# Fermi–Dirac equilibrium from final-state rejection: limits and scaling

## Stationary state

Take a homogeneous, field-free electron gas on a finite set of states with energies $\varepsilon_i$ and mean occupations $0<f_i<1$. Put $x_i=\varepsilon_i/k_BT$, with $T$ the lattice temperature. Premises:

- The bare rates $W_{ij}$ for $i\to j$ obey detailed balance: $K_{ij}=W_{ij}e^{-x_i}=K_{ji}$.
- A chain of nonzero rates connects any two states.
- An attempted transition is accepted with probability $1-f_j$ (mean field); a rejected one leaves the electron in place.

Then $\dot f_i=-\sum_jJ_{ij}$. With $\phi_i=x_i+\ln[f_i/(1-f_i)]$,

$$J_{ij}=W_{ij}f_i(1-f_j)-W_{ji}f_j(1-f_i)=K_{ij}(1-f_i)(1-f_j)\left(e^{\phi_i}-e^{\phi_j}\right).$$

The reduced free energy $\Phi=\sum_i[x_if_i+f_i\ln f_i+(1-f_i)\ln(1-f_i)]$ has $\partial\Phi/\partial f_i=\phi_i$, so

$$\dot\Phi=-\tfrac12\sum_{ij}J_{ij}(\phi_i-\phi_j)\le0.$$

No term of the sum is negative. Stationarity therefore requires equal $\phi$ across each link, and connectivity gives one value $\eta=\mu/k_BT$:

$$f(x)=\frac1{e^{x-\eta}+1}.$$

Conversely, this $f$ makes every $J_{ij}$ vanish. Since $J_{ij}=-J_{ji}$, the number $\sum_if_i$ is conserved. It increases strictly with $\eta$ and so fixes the Fermi level $\mu$.

## Dimensionless groups

Model graphene as one conduction band $\varepsilon=\hbar vk$ of degeneracy 4. In the continuum limit its density of states per area is $2\varepsilon/\pi\hbar^2v^2$.

The density $n$, $\hbar v$, $k_BT$ and a phonon energy $\hbar\omega$ involve two dimensions, energy and length. Two groups remain:

$$\theta=\frac{k_BT}{E_F},\qquad w=\frac{\hbar\omega}{k_BT},\qquad\text{where }E_F=\hbar v\sqrt{\pi n}.$$

A common factor in the rates merely rescales time. Define $F_j(\eta)=\frac1{j!}\int_0^\infty x^jf\,dx$, so that $F_j'=F_{j-1}$, and set $F_{-1}=f(0)$. The density condition becomes

$$F_1(\eta)=\frac1{2\theta^2}.$$

Thus $\eta$ depends on $\theta\propto T/(v\sqrt n)$ and is independent of $w$.

## Fermi level

**Small $\theta$.** Integrate $F_0(\eta)-F_0(-\eta)=\eta$ twice, using $F_1(0)=\pi^2/12$:

$$F_1(\eta)=\frac{\eta^2}2+\frac{\pi^2}6-F_1(-\eta),\qquad F_2(\eta)=\frac{\eta^3+\pi^2\eta}6+F_2(-\eta).$$

The reflected terms are $O(e^{-\eta})$. Dropping them gives $\eta^2=\theta^{-2}-\pi^2/3$, hence

$$\mu=E_F\left[1-\frac{\pi^2\theta^2}6+O(\theta^4)\right].$$

**Large $\theta$.** Expanding $f$ in $z=e^\eta$ gives $F_j=z-z^2/2^{j+1}+O(z^3)$. Inversion yields

$$\eta=-\ln(2\theta^2)+\frac1{8\theta^2}+O(\theta^{-4}).$$

**Crossover.** The Fermi level passes the band edge at $\theta_*=\sqrt6/\pi$.

**Connected valence band.** If the rates also reach states $\varepsilon=-\hbar vk$, the conserved density is $n-p$, with $p$ the hole density. Define $E_F$ from $n-p>0$; then $F_1(\eta)-F_1(-\eta)=1/2\theta^2$. The small-$\theta$ series is unchanged. For large $\theta$ the left side is $2\eta\ln2+\eta^3/12+\dots$, so

$$\eta\simeq\eta_0-\frac{\eta_0^3}{24\ln2},\qquad\eta_0=\frac1{4\theta^2\ln2}.$$

The rest of these notes uses the one-band model.

## Accepted fraction

Among the connecting rates, consider one phonon channel with constant matrix element and occupation $N=1/(e^w-1)$. The level pair $x$, $x+w$ carries the density-of-states weight $x(x+w)$. Attempted absorptions and emissions are proportional to $NG_+$ and $(N+1)G_-$, where

$$G_+=\int_0^\infty x(x+w)f(x)\,dx=2F_2(\eta)+wF_1(\eta)$$

and $G_-$ is the same with $\eta\to\eta-w$.

Because $f(x+w)[1-f(x)]=N[f(x)-f(x+w)]$, the accepted flux is $N(N+1)(G_+-G_-)$ in each direction. The accepted fraction of all attempts in this channel is

$$A=\frac{2(G_+-G_-)}{(1-e^{-w})(G_++e^wG_-)}.$$

**Small $w$.** Taylor expansion gives $G_-=2F_2-wF_1+w^3F_{-1}/6+O(w^4)$, with each $F_j$ taken at $\eta$. With $A_0=F_1/F_2$,

$$A=A_0\left[1-w^2\left(\frac16-\frac{A_0}4+\frac{F_{-1}}{12F_1}\right)+O(w^3)\right].$$

The two expansions of $F_j$ give

$$A_0\simeq3\theta\left(1-\frac{\pi^2\theta^2}2\right)\quad(\theta\ll1),\qquad A_0\simeq1-\frac1{16\theta^2}\quad(\theta\gg1).$$

In the degenerate elastic limit, the attempts per accepted event therefore scale as $v\sqrt n/T$.

**Small $\theta$ at fixed $w$.** Here $G_\pm=\eta^3/3\pm w\eta^2/2+O(\eta)$ and $G_+-G_-=w\eta^2+O(1)$, so

$$A=3\theta\,\frac w{\sinh w}\left[1+\frac32\theta w\tanh\frac w2+O(\theta^2)\right].$$

The factor $w/\sinh w$ crosses over from $1-w^2/6$ to $2we^{-w}$. It equals $1/2$ at $w=$ 2.18. The bracket's correction reaches order one at a second crossover, $\hbar\omega\sim E_F$.

**Large $w$.** For $w\gg1$ and $w-\eta\gg1$, the emitting states lie in the Boltzmann tail, and $G_-\simeq(w+2)e^{\eta-w}$. Up to terms exponentially small in $w$,

$$A=\frac{2B}{B+e^\eta},\qquad B=F_1+\frac{2(F_2-F_1)}{w+2}.$$

The fraction tends to the plateau $A_\infty=2/(1+2\theta^2e^\eta)$, with a correction of order $1/w$.

The accepted fraction $A$ is plotted against $\hbar\omega$ for $n=$ 10¹³ cm$^{-2}$, $T=$ 300 K and an assumed $v=$ 10⁶ m/s, so that $\theta=$ 0.0701. The small-$\theta$ form follows the full formula for $\hbar\omega\ll E_F$ but falls increasingly below it at higher phonon energies. Near $E_F=$ 368.9 meV the full result levels off and joins the large-$w$ form, which approaches the plateau $A_\infty=$ 1.45 × 10⁻⁴ slowly from above.

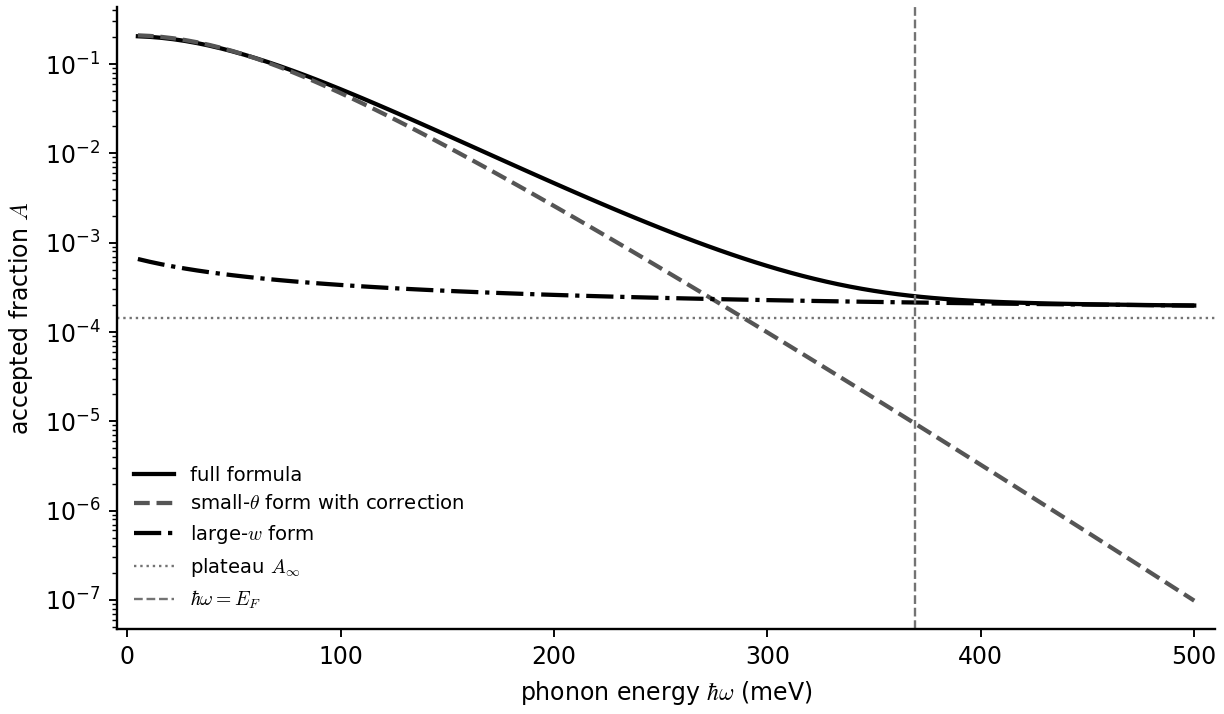

## Numbers for the model sheet

Take $n=$ 10¹³ cm$^{-2}$, $T=$ 300 K and an assumed velocity $v=$ 10⁶ m/s.

- $E_F=$ 368.9 meV and $\theta=$ 0.0701, below $\theta_*=$ 0.780.
- The density condition gives $\eta=$ 14.16 and $\mu=$ 365.9 meV. The small-$\theta$ series gives 365.9 meV.
- The crossover $\theta_*$ lies at 3340 K for this density, or at 8.08 × 10¹⁰ cm$^{-2}$ for this temperature.
- $A_0=$ 0.205, against the leading term $3\theta=$ 0.210. The plateau is $A_\infty=$ 1.45 × 10⁻⁴.

For three assumed phonon energies:

| $\hbar\omega$ (meV) | $w$ | $A$, full formula | $A$, small-$\theta$ form with correction | Attempts per accepted event |
|---|---|---|---|---|
| 25 | 0.967 | 0.185 | 0.189 | 5.42 |
| 100 | 3.87 | 0.0522 | 0.0473 | 19.2 |
| 200 | 7.74 | 0.00464 | 0.00257 | 216 |

Without rejection, detailed balance makes $f\propto e^{-x}$ stationary, with mean energy $2k_BT=$ 51.7 meV. Rejection raises the mean energy to $2k_BTF_2/F_1=2k_BT/A_0=$ 252 meV.